Dear colleague,

When the leakage of your capacitor is limited by thermal emission from an electrode and the premises below hold (among them a uniform field, a field-independent interface barrier $\Phi_0$ and a passage of the electron too fast for the ions to follow), a plot of $\ln(J/T^2)$ against $\sqrt F$ at fixed temperature is a straight line whose slope is set by the temperature and the high-frequency permittivity. I derive this for you in six problems and apply it to a Pt/SrTiO₃/Pt film in a seventh.

I use SI units. The elementary charge is $q>0$, $T$ is the temperature, $J$ is the magnitude of the current density and $F$ that of the applied field. Permittivities are absolute, $\varepsilon=\kappa\varepsilon_0$, with $\kappa$ the dielectric constant. The emitting electrode, the cathode, fills $x<0$, the film fills $0<x<d$, and the anode lies beyond it.

Both electrodes are ideal conductors of the same metal with sharp, flat surfaces. The film is a uniform, linear, isotropic continuum without space charge or interfacial layers, so a voltage $V$ produces the uniform field $F=V/d$. Electron energies are counted from the Fermi level of the cathode. The barrier $\Phi_0$ is the energy of the film's conduction band edge at the interface before the image force is included, and I take it to be independent of $F$.

## Problem 1. The image energy

Find the potential energy of an electron at distance $x$ from the cathode, with the anode far away. Let the film screen the electron's field with a permittivity $\varepsilon$, which Problem 4 will identify.

**Solution.** The metal surface is an equipotential. A charge $+q$ at $-x$, together with the electron's charge $-q$ at $x$, satisfies this condition, and by the uniqueness theorem it reproduces the field of the induced surface charge inside the film. The two charges are $2x$ apart, so the force on the electron is

$$f_x=-\frac{q^2}{4\pi\varepsilon(2x)^2}=-\frac{q^2}{16\pi\varepsilon x^2}.$$

With the zero of this energy at infinity,

$$U_{\rm im}(x)=\int_x^\infty f_x(x')\,dx'=-\frac{q^2}{16\pi\varepsilon x}.\tag{1}$$

This is half the electron's charge times the potential of its image. The factor $1/2$ arises because the induced charge grows in proportion to the charge that induces it.

## Problem 2. The top of the barrier

Add the applied field, directed so that it pulls the electron away from the cathode. Find the position and height of the energy maximum.

**Solution.** The conduction band edge, including the image energy, is

$$U(x)=\Phi_0-qFx-\frac{q^2}{16\pi\varepsilon x}.$$

Its derivative $-qF+q^2/(16\pi\varepsilon x^2)$ vanishes at

$$x_m=\sqrt{\frac{q}{16\pi\varepsilon F}}.\tag{2}$$

The second derivative, $-q^2/(8\pi\varepsilon x^3)$, is negative, so this is a maximum. There the field term and the image term are equal, each lowering the energy by $\sqrt{q^3F/(16\pi\varepsilon)}$. Their sum gives the barrier height

$$\Phi=U(x_m)=\Phi_0-\Delta\Phi,\qquad \Delta\Phi=\sqrt{\frac{q^3F}{4\pi\varepsilon}}.\tag{3}$$

The square root has a simple origin: $\Delta\Phi=2qFx_m$, and the maximum moves toward the metal as $F^{-1/2}$.

## Problem 3. The second electrode

Your film lies between two metals. Find how much the anode changes $\Delta\Phi$, to leading order in $x_m/d$.

**Solution.** Repeated reflection in the two surfaces gives images $+q$ at $2nd-x$ for every integer $n$, and images $-q$ at $2nd+x$ for every $n\neq0$. Their distances from the electron are $2|nd-x|$ and $2|n|d$. Taking half the electron's charge times their potential, and grouping $n$ with $-n$, we obtain

$$U_{\rm im}(x)=-\frac{q^2}{16\pi\varepsilon}\left[\frac1x+\sum_{n=1}^{\infty}\left(\frac1{nd-x}+\frac1{nd+x}-\frac2{nd}\right)\right].$$

The summand equals $2x^2/[nd\,(n^2d^2-x^2)]$. For $x\ll d$ the sum is therefore $2\zeta(3)x^2/d^3$, where $\zeta(3)=\sum_{n\ge1} n^{-3}$.

To first order, a small addition to $U$ shifts the maximum energy by the value of that addition at $x_m$. Since $q^2/(16\pi\varepsilon x_m)=\Delta\Phi/2$, the lowering grows by the fraction

$$\delta=\zeta(3)\left(\frac{x_m}{d}\right)^3.\tag{4}$$

From here on I assume $x_m\ll d$ and use Eq. (3).

## Problem 4. Which permittivity screens the image force?

Model the film by an electronic polarization that responds instantly, with permittivity $\varepsilon_\infty$, and one undamped ionic mode of frequency $\omega_T$ that raises the static permittivity to $\varepsilon_s$. Find the field after a charge appears suddenly in the film.

**Solution.** Let $E$ and $D$ be the field and displacement due to the added charge and its image, and $P$ the ionic polarization they cause. The model is

$$D=\varepsilon_\infty E+P,\qquad \ddot P+\omega_T^2P=\omega_T^2(\varepsilon_s-\varepsilon_\infty)E.$$

In a uniform film bounded by ideal conductors, $D$ is fixed by the charge and the geometry, so at each point it is a step at $t=0$. Eliminating $E$ gives

$$\ddot P+\omega_L^2P=\omega_L^2\left(1-\frac{\varepsilon_\infty}{\varepsilon_s}\right)D,\qquad \omega_L^2=\omega_T^2\,\frac{\varepsilon_s}{\varepsilon_\infty}.$$

With $P=\dot P=0$ initially, the solution is $P=(1-\varepsilon_\infty/\varepsilon_s)D\,(1-\cos\omega_Lt)$, and hence

$$E(t)=\frac{D}{\varepsilon_\infty}\left[1-\left(1-\frac{\varepsilon_\infty}{\varepsilon_s}\right)(1-\cos\omega_Lt)\right].\tag{5}$$

Because $1-\cos\omega_Lt\le(\omega_Lt)^2/2$, the field differs from $D/\varepsilon_\infty$ by a fraction no larger than $(\omega_Lt)^2/2$. The stationary solution of the same equations is $E=D/\varepsilon_s$.

I now adopt the premise of fast passage: the electron crosses the barrier region in a time $\tau$ with $\omega_L\tau\ll1$. The ions then have no time to screen it, and Eqs. (1) to (3) hold with

$$\varepsilon=\varepsilon_\infty.$$

The steady bias is screened by both polarizations, so the electrodes store a charge $\varepsilon_sF$ per area. The field remains $V/d$ at a given voltage, and by linearity it adds to the electron's own field. Thus $\varepsilon_s$ sets the capacitance and $\varepsilon_\infty$ sets the barrier lowering.

## Problem 5. The current over the barrier

Find the current over a barrier of height $\Phi\gg k_BT$ under these premises:

- At the top, the states moving away from the cathode are occupied according to the cathode's Fermi distribution.
- They belong to one parabolic, spin-degenerate band of mass $m^*$.
- The motion is classical, without tunnelling, and no electron crosses the top in the reverse direction.

**Solution.** A state of momentum $\mathbf p$ at the top has the energy $W=\Phi+p^2/(2m^*)$. Its Fermi occupation is $e^{-W/k_BT}/(1+e^{-W/k_BT})$. Dropping the denominator changes this by a fraction of at most $e^{-\Phi/k_BT}$.

There are $2/h^3$ states per unit volume of phase space, and each electron moves outward with velocity $p_x/m^*$. Therefore

$$J=\frac{2q}{h^3}\,e^{-\Phi/k_BT}\int_0^\infty\frac{p_x}{m^*}\,e^{-p_x^2/2m^*k_BT}\,dp_x\left(\int_{-\infty}^{\infty}e^{-p_y^2/2m^*k_BT}\,dp_y\right)^2,$$

where the square accounts for the two directions parallel to the interface. The first integral is $k_BT$ and the squared one is $2\pi m^*k_BT$. This gives the Richardson law,

$$J=A^*T^2e^{-\Phi/k_BT},\qquad A^*=\frac{4\pi qm^*k_B^2}{h^3}.\tag{6}$$

## Problem 6. The Schottky slope

Combine the results into a straight line, and show how you can read a dielectric constant from it.

**Solution.** Insert Eq. (3), with $\varepsilon=\varepsilon_\infty$, into Eq. (6). With $J/T^2$ and $A^*$ expressed in the same unit,

$$\ln\frac{J}{T^2}=\ln A^*-\frac{\Phi_0}{k_BT}+S\sqrt F,\qquad \boxed{S=\frac1{k_BT}\sqrt{\frac{q^3}{4\pi\varepsilon_\infty}}}\tag{7}$$

At fixed temperature this is linear in $\sqrt F$. The barrier $\Phi_0$ and the mass $m^*$ enter the intercept and leave the slope unchanged, so you need neither of them to test $S$. Solving for the dielectric constant gives

$$\kappa_\infty=\frac{q^3}{4\pi\varepsilon_0(k_BTS)^2}.\tag{8}$$

If you plot against $\sqrt V$, the slope is $S/\sqrt d$. The currents at two voltages $V_a$ and $V_b$ then stand in the ratio

$$\frac{J_b}{J_a}=\exp\left[\frac{S}{\sqrt d}\left(\sqrt{V_b}-\sqrt{V_a}\right)\right].\tag{9}$$

These results hold for a uniform field, $x_m\ll d$, fast passage, $\Phi\gg k_BT$ and the emission premises of Problem 5.

## Problem 7. Pt/SrTiO₃/Pt at 400 K

Take a film 50 nm thick, biased between 1 and 4 V, and assume that it obeys the premises above. Find the slope, the barrier lowering and the current. Compare the slope with the one you would obtain by inserting the static permittivity.

The compiled values for SrTiO₃ are $\kappa_\infty$ = 5.2 (Pishtshev 2010, temperature not stated) and $\kappa_s$ = 310 (Hong 2013, room temperature). I assume that these bulk values apply to the film at 400 K. For the intercept I assume the model parameters $\Phi_0$ = 1.2 eV and $m^*/m_e$ = 1, with $m_e$ the free-electron mass.

**Solution.** The thermal energy is $k_BT$ = 34.5 meV. At a reference field of 1 MV/cm, Eq. (3) gives a lowering of 166 meV. Their ratio fixes the slope:

**$S$ = 4.83 (MV/cm)$^{-1/2}$.**

On a base-ten logarithmic axis this is 2.10 decades per unit of $\sqrt{F/(\mathrm{MV/cm})}$. Against $\sqrt V$, the natural-logarithm slope for this thickness is 2.16 V$^{-1/2}$.

With the assumed mass, $A^*$ = 120 A cm⁻² K⁻², and Eqs. (2), (3) and (6) give the following values. The last column rests on the assumed barrier and mass, so those currents are the model's.

| $V$ (V) | $F$ (MV/cm) | $x_m$ (nm) | $\Delta\Phi$ (meV) | $J$ (A/cm²) |
|---|---|---|---|---|
| 1 | 0.20 | 1.86 | 74.4 | 1.27 × 10⁻⁷ |
| 2 | 0.40 | 1.32 | 105 | 3.09 × 10⁻⁷ |
| 3 | 0.60 | 1.07 | 129 | 6.15 × 10⁻⁷ |
| 4 | 0.80 | 0.930 | 149 | 1.10 × 10⁻⁶ |

The anode's correction, Eq. (4), is largest at the lowest voltage, where $\delta$ = 6.2 × 10⁻⁵. The barrier is lowest at the highest voltage, where $\Phi/k_BT$ = 30.5. The conditions $x_m\ll d$ and $\Phi\gg k_BT$ are thus met across the table.

By Eq. (9), raising the bias from 1 to 4 V multiplies the current by 8.66, independently of $\Phi_0$ and $m^*$. Inserting the static permittivity would make the slope smaller by the factor $\sqrt{\kappa_s/\kappa_\infty}$ = 7.72. It would then be 0.625 (MV/cm)$^{-1/2}$, and the current would rise by a factor of 1.32.

Screening by $\kappa_\infty$ = 5.2 makes the current rise much more steeply with field than screening by $\kappa_s$ = 310 would, as you see in the plot of Eq. (7) for $T$ = 400 K and $d$ = 50 nm. Each current is divided by its own value at 1 V, which removes $\Phi_0$ and $m^*$. Both are straight lines against $\sqrt F$ on the logarithmic axis, so only the slope, and not the straightness, tells you which permittivity screens the image force.

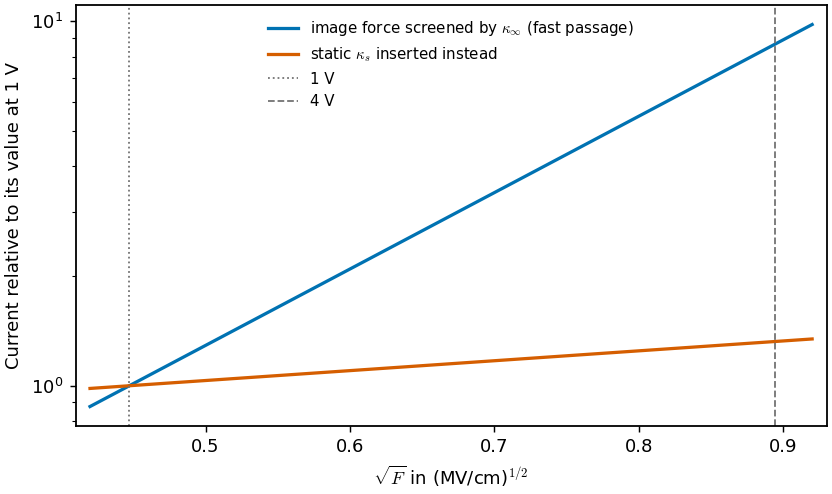

To test your film, fit $\ln(J/T^2)$ against $\sqrt F$ at 400 K and put the slope into Eq. (8). A slope of 4.83 (MV/cm)$^{-1/2}$ returns $\kappa_\infty$ = 5.2 and is consistent with Schottky emission from the platinum cathode. A slope that differs from it by more than your uncertainty means that at least one premise, or the adopted value of $\kappa_\infty$, does not hold for that film.